# Runaway of ageing under supply compensation: a one-variable model

## Premises

- $D\ge 0$: magnitude of the threshold-voltage shift, with $D(0)=0$. $V$: magnitude of the supply, with initial value $V_0$.
- Ageing at constant supply, with $C,g>0$ and $0<p\le 1$:

$$D=A\,t^{p},\qquad A=C\,e^{g(V-V_0)} .$$

- The rate depends on the present $D$ and $V$ alone. There is no recovery.
- Compensation acts without delay: $V=V_0+kD$, $k>0$.

**Rate law.** At constant $V$, $\dot D=pAt^{p-1}$ and $t=(D/A)^{1/p}$. Eliminating $t$ gives

$$\dot D=p\,A^{1/p}D^{\,1-1/p}.$$

Inserting the compensated supply gives

$$\dot D=p\,C^{1/p}\,e^{gkD/p}\,D^{\,1-1/p}.$$

## Smallest model: one transistor, $p=1$

One state variable remains, and the power of $D$ drops out:

$$\dot D=C\,e^{gkD}.$$

Separate the variables and integrate from $D=0$:

$$\frac{1-e^{-gkD}}{gk}=Ct .$$

Solve for the shift:

$$D(t)=-\frac{1}{gk}\ln\!\left(1-\frac{t}{t_*}\right),\qquad t_*=\frac{1}{gkC}.$$

- $D$ and $V$ diverge logarithmically as $t\to t_*$.
- At fixed supply ($k=0$) the same transistor has $D=Ct$, which is finite at every finite time. The feedback causes the runaway.
- At $t=t_*/2$ the supply is $V_0+(\ln 2)/g$, whatever the values of $k$ and $C$.

How does the feedback turn steady ageing into a runaway? The plot shows the scaled shift $gkD$ against $t/t_*$ for $p=1$, with compensation and for an identical transistor at fixed supply; in these units the curves hold for all values of $g$, $k$ and $C$. Both start with the same slope, but the compensated shift bends upward and climbs ever more steeply towards $t_*$, while the shift at fixed supply keeps to its straight line.

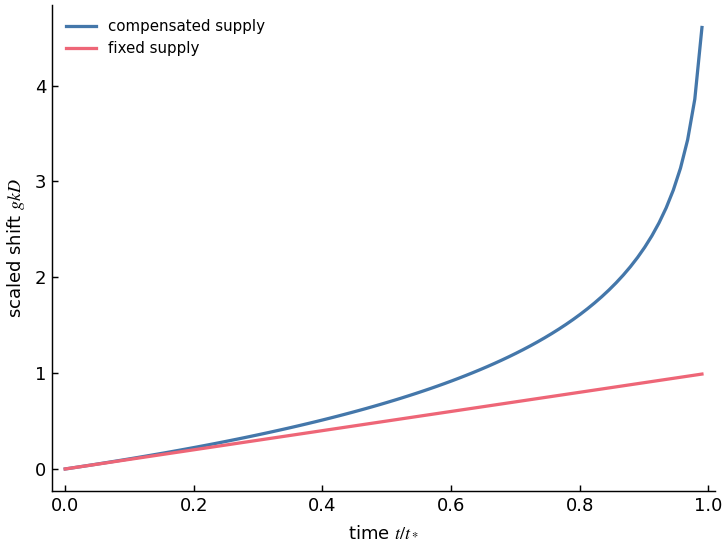

## General statement

For $0<p\le1$, separation gives the time at which the shift reaches $D$:

$$t(D)=\frac{1}{p\,C^{1/p}}\int_0^{D}u^{1/p-1}e^{-gku/p}\,du .$$

Put $x=gkD/p$. With the lower incomplete gamma function $\gamma(s,x)=\int_0^x y^{s-1}e^{-y}dy$,

$$t(D)=t_*\,\frac{\gamma(1/p,\,x)}{\Gamma(1/p)},\qquad
t_*=C^{-1/p}\,\Gamma\!\left(1+\frac1p\right)\left(\frac{p}{gk}\right)^{1/p}.$$

**Comparison.** At $p=1$, $\Gamma(2)=\Gamma(1)=1$ and $\gamma(1,x)=1-e^{-x}$. The general formulas become those of the smallest model, both for $t_*$ and for the whole course of $D$.

**Upper limit.** The integrand is positive, so $t(D)<t_*$ for every finite $D$. A supply ceiling $V_m>V_0$ is therefore reached at a time $t_m<t_*$. From then on the rule $V=V_0+kD$ cannot be kept.

**Twin at fixed supply.** An identical transistor held at $V_0$ has, at time $t_*$, the shift

$$D_{\rm fix}=C\,t_*^{\,p}=\frac{p}{gk}\,\Gamma\!\left(1+\frac1p\right)^{p}.$$

It is finite and independent of $C$.

## Numbers

Setting: a model transistor for SiON 65 nm logic, with $V_0=$ 1.1 V and $p=$ 0.17. The following parameters are assumed:

- voltage acceleration $g=$ 6 V⁻¹;
- compensation gain $k=$ 1, which keeps the difference between supply and threshold magnitude constant;
- reference shift $D_r=$ 50 mV after $t_r=$ 10⁷ s at constant $V_0$;
- supply ceiling $V_m=$ 1.3 V.

The reference point fixes $C=D_r/t_r^{\,p}$, hence

$$\frac{t_*}{t_r}=\Gamma\!\left(1+\frac1p\right)\left(\frac{p}{gkD_r}\right)^{1/p}.$$

Both columns below use the same reference point, so $C$ differs between them. The ceiling corresponds to $D_m=(V_m-V_0)/k=$ 200 mV.

| Quantity | Smallest model, $p=1$ | Setting, $p=$ 0.17 |
|---|---:|---:|
| $t_*/t_r$ | 3.33 | 20.5 |
| $t_*$ (s) | 3.33 × 10⁷ | 2.05 × 10⁸ |
| $t_m/t_*$ | 0.699 | 0.723 |
| $t_m$ (s) | 2.33 × 10⁷ | 1.48 × 10⁸ |
| $D_{\rm fix}$ (mV) | 167 | 83.5 |

In the smallest model the supply at half the runaway time is 1.216 V.

**Reading the table.** With this common reference point, the transistor with $p=$ 0.17 runs away later than the linear one, and its twin at fixed supply has the smaller shift at that moment. In both columns the ceiling ends compensated operation before $t_*$. These times belong to the model with its assumed parameters.

## Exercise

Take $p=1/2$. Find $t_*$ and $t(D)$ in elementary form.

**Solution.** With $x=2gkD$, $\Gamma(3)=2$ and $\gamma(2,x)=1-(1+x)e^{-x}$,

$$t_*=\frac{1}{2(gkC)^2},\qquad \frac{t(D)}{t_*}=1-(1+2gkD)\,e^{-2gkD}.$$

The ratio tends to 1 as $D\to\infty$, so the runaway time is again finite.